# Inventory of halogen driven below a receding surface

**Student:** Suppose each cycle of an etch drives fluorine into silicon nitride, and some of it lands deeper than the layer that the cycle removes. Then each cycle leaves something behind. Why does the buried amount not grow without limit?

**Lecturer:** Because each removal also reaches fluorine left by earlier cycles. Let $q$ atoms per area be driven to a random depth $R$ in each cycle, and let the surface recede by $h$ per cycle. We shall prove that the inventory just after implantation tends to $q\langle\lceil R/h\rceil\rangle$, and that this lies between $q\langle R\rangle/h$ and $q(\langle R\rangle/h+1)$ for any depth distribution of finite mean. Angle brackets denote the mean over that distribution, and the ceiling $\lceil y\rceil$ is the smallest integer not less than $y$.

## Premises

**Student:** If the depth distribution is left free, what is being held fixed?

**Lecturer:** There are five premises.

1. The film is flat, laterally uniform and treated as infinitely thick. Depth is measured inward from the current surface. The film holds no halogen before the first cycle.
2. A cycle is an implantation step followed by a removal step. Implantation leaves the surface where it is and lodges $q>0$ atoms per area in the film.
3. The depth $R>0$ at which an atom stops has the same distribution in every cycle, whatever the film already holds. The distribution may be continuous, discrete or mixed, and its mean is finite.
4. Removal moves the surface inward by the same distance $h>0$ in every cycle. It frees the atoms that the surface reaches, including those at a depth equal to $h$, and freed atoms do not return.
5. Until the surface reaches it, an atom stays fixed in the solid. It does not diffuse, desorb or get pushed deeper by later implantation, and the solid neither swells nor shrinks.

**Student:** With random depths the number of buried atoms is random too. Don't you also need the atoms to be independent?

**Lecturer:** We define the inventory as the expected number of buried atoms per area. The expectation of a sum is the sum of the expectations, whether or not the terms are correlated, so independence is not needed. We describe the distribution by the probability of stopping deeper than $r$,

$$S(r)=P(R>r).$$

This function is non-increasing, with $S(0)=1$ and $S(r)\to0$ as $r\to\infty$.

## One atom

**Lecturer:** Take a census just after each implantation step, and follow an atom implanted at depth $R$. By premises 4 and 5, each removal brings the surface closer to it by $h$. After $k$ removals it is still buried if $R>kh$, and its depth is then $R-kh$. It is freed by the first removal for which $kh\ge R$, that is, by removal number

$$K=\left\lceil \frac Rh\right\rceil .$$

The inequality $R>kh$ holds for $k=0,1,\dots,K-1$ and for no larger $k$. Write $\mathbf 1[\,\cdot\,]$ for a quantity that is 1 when the statement inside is true and 0 otherwise. Then

$$K=\sum_{k=0}^{\infty}\mathbf 1[R>kh]. \tag{1}$$

**Student:** I would have rounded down. An atom at $R=5h/2$ survives two removals, not three.

**Lecturer:** It survives two removals, but it appears in three censuses, at depths $5h/2$, $3h/2$ and $h/2$. The first census comes before any removal and supplies the term $k=0$ in (1). An atom thus appears in $K$ censuses and survives $K-1$ removals.

## Adding the cycles

**Student:** That is the history of one atom over many cycles. The inventory concerns many atoms at one moment. How do you pass from one to the other?

**Lecturer:** Sort the atoms by age. Just after the $n$th implantation the film has received $n$ batches, which have been through $k=0,1,\dots,n-1$ removals. Each batch started with $q$ atoms per area, and by premise 3 each had the same depth distribution. The batch of age $k$ therefore contributes $qS(kh)$, and the inventory is

$$N_n=q\sum_{k=0}^{n-1}S(kh). \tag{2}$$

Now $S(kh)$ is the mean of $\mathbf 1[R>kh]$. A finite sum commutes with the mean, and the first $n$ terms of (1) add up to the smaller of $n$ and $K$. Hence

$$N_n=q\,\langle\min(n,K)\rangle .$$

The batches present at one moment run through the same ages as one batch does in the course of time, which is the link you asked for.

**Student:** You still have to let $n$ go to infinity inside a mean, and $R$ may be unbounded.

**Lecturer:** For each value of $R$, the quantity $\min(n,K)$ is non-negative, does not decrease with $n$, and tends to $K$. These are the conditions of the monotone convergence theorem, which allows the limit and the mean to be exchanged. The steady inventory is therefore

$$\boxed{\,N=\lim_{n\to\infty}N_n=q\sum_{k=0}^{\infty}S(kh)=q\left\langle\left\lceil \frac Rh\right\rceil\right\rangle\,} \tag{3}$$

Since $K<R/h+1$, a finite mean depth makes $N$ finite. Since $K\ge R/h$, an infinite mean depth would make $N_n$ grow without limit. The finite mean in premise 3 is thus what rules out the growth you suspected.

**Student:** A steady state must also lose $q$ atoms per area in each cycle. A fresh batch loses just the fraction $1-S(h)$ in its first removal. Where does the rest come from?

**Lecturer:** It comes from the older batches. In the $n$th removal, the batch of age $k$ gives up the atoms with $kh<R\le(k+1)h$. The sum over batches telescopes, so the amount freed per area is

$$F_n=q\sum_{k=0}^{n-1}\bigl[S(kh)-S((k+1)h)\bigr]=q\,[1-S(nh)]. \tag{4}$$

This tends to $q$, so outflow balances inflow in the limit. The steady inventory consequently alternates between $N$ after implantation and $N-q$ after removal.

## The bounds

**Student:** Equation (3) needs the whole distribution. What can you say if I know nothing but the mean depth?

**Lecturer:** Define the amount added by rounding up,

$$\delta=\left\lceil \frac Rh\right\rceil-\frac Rh,\qquad 0\le\delta<1 .$$

Taking the mean and using (3) gives

$$N=q\left(\frac{\langle R\rangle}{h}+\langle\delta\rangle\right). \tag{5}$$

The variable $\delta$ is non-negative, so $\langle\delta\rangle\ge0$. The variable $1-\delta$ is strictly positive, so its mean is strictly positive and $\langle\delta\rangle<1$. Therefore

$$\boxed{\,q\,\frac{\langle R\rangle}{h}\;\le\;N\;<\;q\left(\frac{\langle R\rangle}{h}+1\right)} \tag{6}$$

A non-negative variable has zero mean if and only if it vanishes with probability one. The lower bound is thus attained if and only if $R$ is a whole multiple of $h$ with probability one.

**Student:** That argument discards everything about the distribution. Couldn't a more careful one narrow the interval?

**Lecturer:** Not for all distributions at once. Take a positive integer $m$ and put every atom at depth $mh$. Then $N=qm$, which is the lower bound.

Next choose $0<\varepsilon<1$. Put a fraction $\varepsilon$ of the atoms at depth $(m-1+\varepsilon)h$ and the rest at $(m+\varepsilon)h$. The mean depth is unchanged, because

$$\varepsilon(m-1+\varepsilon)+(1-\varepsilon)(m+\varepsilon)=m .$$

The two ceilings are $m$ and $m+1$, so

$$N=q\,[\varepsilon m+(1-\varepsilon)(m+1)]=q\,(m+1-\varepsilon).$$

As $\varepsilon\to0$ this approaches the upper bound. Distributions with one and the same mean therefore cover the whole interval (6).

**Student:** For very shallow implantation your lower bound tends to zero, although you have just put in $q$ atoms per area.

**Lecturer:** Since $R>0$, we have $K\ge1$, which gives the further bound $N\ge q$. Equality holds if and only if $R\le h$ with probability one, and then each removal leaves the film free of halogen. In the opposite direction, multiply (6) by $h$ to get $0\le hN-q\langle R\rangle<qh$. At fixed $q$ and fixed distribution, $hN$ tends to $q\langle R\rangle$ as $h\to0$, so the inventory grows as $1/h$ when the removal per cycle is made small.

## What the simple estimate measures

**Student:** I would have multiplied the input per cycle, $q$, by the number of cycles needed to travel the mean depth, $\langle R\rangle/h$. Why is that merely a lower bound?

**Lecturer:** Your product is the inventory averaged over the removal step. To see this, let $L(d)$ be the amount per area lying deeper than $d\ge0$ just after implantation in the steady state. An atom of age $k$ lies deeper than $d$ if $R-kh>d$, so

$$L(d)=q\sum_{k=0}^{\infty}S(d+kh). \tag{7}$$

In particular $L(0)=N$ and $L(h)=N-q$. When the surface has advanced a distance $s$ into a removal step, the amount still buried is $L(s)$. Average this uniformly over $0\le s\le h$. The terms of (7) are non-negative, so the sum and the integral may be exchanged, and the intervals from $kh$ to $(k+1)h$ join to cover the positive axis:

$$\frac1h\int_0^h L(s)\,ds=\frac qh\int_0^\infty S(r)\,dr=q\,\frac{\langle R\rangle}{h}. \tag{8}$$

The last equality follows by taking the mean of $R=\int_0^\infty\mathbf 1[R>r]\,dr$. During the removal the inventory falls from $N$ to $N-q$, and its average must lie between those values. The census after implantation sits at the top of that fall.

**Student:** Then I shall take the middle of the fall and write $N\approx q(\langle R\rangle/h+1/2)$.

**Lecturer:** The two examples with mean depth $mh$ show that this can be wrong by $q/2$. An added premise gives another bound on the error. Suppose $R$ has a continuously differentiable density $p(r)$ on $r\ge0$, which does not decrease up to its maximum $p_{\max}$ and does not increase beyond it. Being integrable, such a density tends to zero at large depth.

Let $f=r/h-\lfloor r/h\rfloor$ be the fractional part of $r/h$. Then $\delta=1-f$ except at multiples of $h$, which now carry no probability. Define

$$G(r)=\frac h2\,f(1-f).$$

This function is continuous, vanishes at multiples of $h$ and lies between 0 and $h/8$. Between the multiples its derivative is $G'=1/2-f=\delta-1/2$. Integration by parts gives

$$\langle\delta\rangle-\frac12=\int_0^\infty G'(r)\,p(r)\,dr=-\int_0^\infty G(r)\,p'(r)\,dr ,$$

where the boundary terms vanish because $G(0)=0$, $G$ is bounded and $p\to0$.

The density rises by at most $p_{\max}$, so its rising part contributes between $-hp_{\max}/8$ and 0. It then falls by $p_{\max}$, so its falling part contributes between 0 and $hp_{\max}/8$. With (5),

$$\left|\,N-q\left(\frac{\langle R\rangle}{h}+\frac12\right)\right|\le\frac{q\,h\,p_{\max}}{8}. \tag{9}$$

This bound is smaller than $q/2$ when $hp_{\max}<4$.

## Build-up and restoration

**Student:** A real etch has a finite number of cycles, and afterwards I want the fluorine out. What does a steady state tell me about either?

**Lecturer:** The function $L$ answers both questions. Subtract (2) from (3) and shift the summation index by $n$:

$$N-N_n=q\sum_{k=n}^{\infty}S(kh)=L(nh). \tag{10}$$

This is the tail of a convergent series, so it tends to zero. Since $L$ is non-increasing, $L(d)$ also tends to zero as $d\to\infty$.

For restoration, stop implanting once the steady state is reached, and remove a total thickness $d$ after the last implantation. Assume that this finishing etch adds no halogen and obeys premise 5. It frees the atoms down to depth $d$ and leaves the residue $L(d)$. By (10), the shortfall from the steady inventory after $n$ cycles equals the residue left when a thickness $nh$ is stripped from the steady state.

## Fluorine in silicon nitride

**Student:** Then put in numbers, with a distribution whose tail reaches through several removal steps.

**Lecturer:** Take a model of fluorine in a Si₃N₄ film that obeys the five premises. Assume a dose per cycle of $q$ = 2.0 × 10¹⁴ cm⁻² and a removal per cycle of $h$ = 0.5 nm. Assume also the depth density

$$p(r)=\frac{r}{a^2}\,e^{-r/a},$$

with an assumed length $a$ = 0.6 nm. The results below belong to this model and are not measured properties of the nitride.

Integration gives $S(r)=(1+r/a)e^{-r/a}$ and $\langle R\rangle=2a$, which is 1.20 nm. The derivative $p'=(1-r/a)e^{-r/a}/a^2$ changes sign once, at $r=a$, so (9) applies with $p_{\max}=1/(ea)$.

Put $u=h/a$ and $x=e^{-u}$, so that $0<x<1$. The geometric series and its derivative give $\sum_{k\ge0}x^k=1/(1-x)$ and $\sum_{k\ge0}kx^k=x/(1-x)^2$. Equation (7) becomes

$$L(d)=q\,e^{-d/a}\sum_{k=0}^\infty\left(1+\frac da+ku\right)x^k=q\,e^{-d/a}\left[\frac{1+d/a}{1-x}+\frac{ux}{(1-x)^2}\right], \tag{11}$$

and setting $d=0$ gives

$$N=q\left[\frac1{1-x}+\frac{ux}{(1-x)^2}\right].$$

Here $u$ = 0.833 and $x$ = 0.435, so an atom appears on average in $\langle K\rangle$ = 2.902 censuses. The steady inventory is $N$ = 5.80 × 10¹⁴ cm⁻² after implantation and 3.80 × 10¹⁴ cm⁻² after removal.

**Student:** And how much of that could I have obtained without summing the series?

**Lecturer:** From the mean depth alone, (6) places $N$ between 4.80 × 10¹⁴ and 6.80 × 10¹⁴ cm⁻². The midpoint estimate is $N/q\approx$ 2.900, and (9) limits its error to 0.038. The actual difference is 0.0016, within that limit.

The exact inventory stays between the bounds (6), leaving the floor $N=q$ of shallow implantation to follow the midpoint estimate closely once the mean depth exceeds $h$. The plot shows $N/q$ against $\langle R\rangle/h$ for the assumed density, with $a$ = 0.6 nm held fixed and $h$ varied. The vertical line marks our example, $h$ = 0.5 nm, for which $\langle R\rangle/h$ = 2.4.

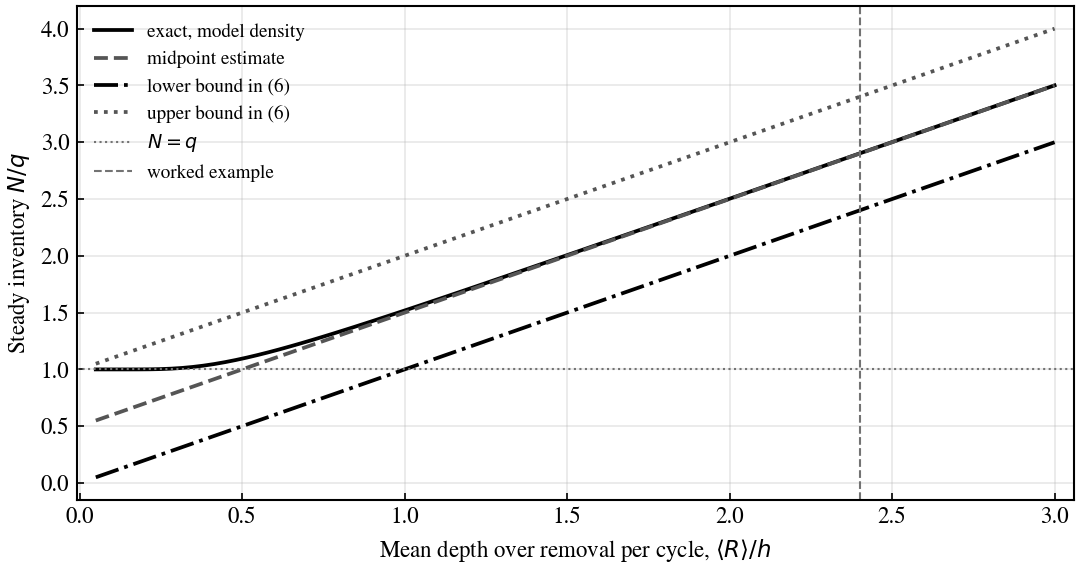

Equations (4), (10) and (11) give the build-up:

| Cycle $n$ | Inventory $N_n/q$ | Amount freed $F_n/q$ |
|---|---|---|
| 1 | 1.000 | 0.203 |
| 2 | 1.797 | 0.496 |
| 4 | 2.588 | 0.845 |
| 8 | 2.883 | 0.990 |
| steady state | 2.902 | 1 |

**Student:** Then removing one mean depth at the end should clear the film.

**Lecturer:** By (11), removing $d=\langle R\rangle$ leaves the fraction 0.300 of $N$. To bring the residue down to a chosen fraction of 0.01, solve $L(d)/N$ = 0.01. The root is $d$ = 3.70 nm, measured from the surface just after the last implantation, or 3.08 times the mean depth. By (10), the same root fixes the build-up: the shortfall from the steady inventory first drops below that fraction in cycle $\lceil d/h\rceil$ = 8.